When the current in a copper-plating cell is switched off, the charged interface between metal and solution, the double layer, keeps depositing copper until its stored charge is used up. Let $q$ be the charge per area that has left since switch-off. Well away from equilibrium, the deposition current falls by a factor $e$ whenever the overpotential drops by a fixed voltage $b$. For a constant capacitance $C$, that drop costs a charge $bC$, so

$$\frac{dq}{dt} = i_p\,e^{-q/(bC)},$$

where $i_p$ is the current density just before switch-off. The solution is

$$q = bC\,\ln\!\left(1+\frac{t}{\tau}\right),\qquad \tau=\frac{bC}{i_p}.$$

The logarithm has a simple meaning. Each portion $bC$ that leaves makes the current $e$ times weaker, so the next equal portion takes $e$ times as long. Equal steps in charge become equal *factors* in time, and on a logarithmic time axis that is a straight line.

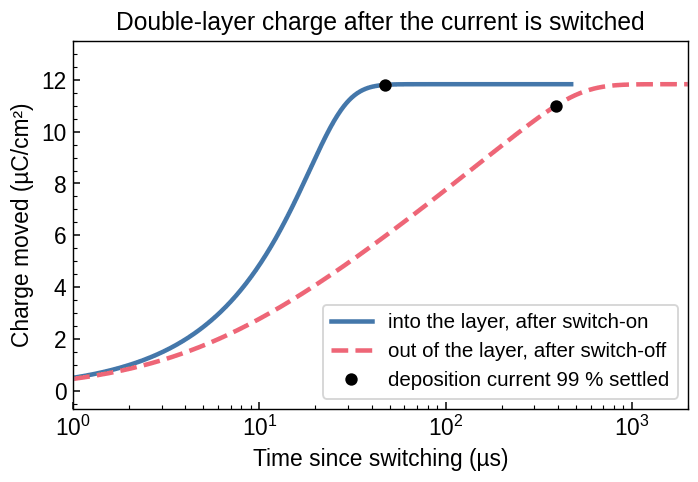

The curves are calculated for rough typical values: $C = 50$ µF/cm², $i_p = 0.50$ A/cm² and no side reactions. Follow the dashed curve through its long, nearly straight climb. Its slope measures the kinetics. Read the charge at 30 µs and at 300 µs, one decade apart, and divide the difference by $C\ln 10 \approx 115$ µF/cm². You should find $b$ a little under 50 mV; the calculation used 51 mV. The small shortfall comes mainly from the 1 inside the logarithm, which still counts at 30 µs, when $t$ is only about six times $\tau$.

The solid curve shows the same interface being filled. Here an outside source sets the pace. In the first 10 µs it supplies $0.50\ \text{A/cm}^2 \times 10\ \text{µs} = 5$ µC/cm², and the curve shows that nearly all of this has gone into the layer. During discharge there is no such source: the layer is emptied only by the deposition current, which weakens as the charge leaves. Compare the times at which the two curves pass 8 µC/cm² to see what this costs.

A logarithm grows without limit, but the stored charge is finite. Lay a ruler along the straight part of the dashed curve and extend it upwards: it cuts through the level of the plateau, while the curve bends away below it. There the overpotential has become so small that copper dissolves almost as fast as it deposits. The net current is then proportional to the charge still left, and the last of it decays exponentially. The bend marks the passage from one rate law to the other.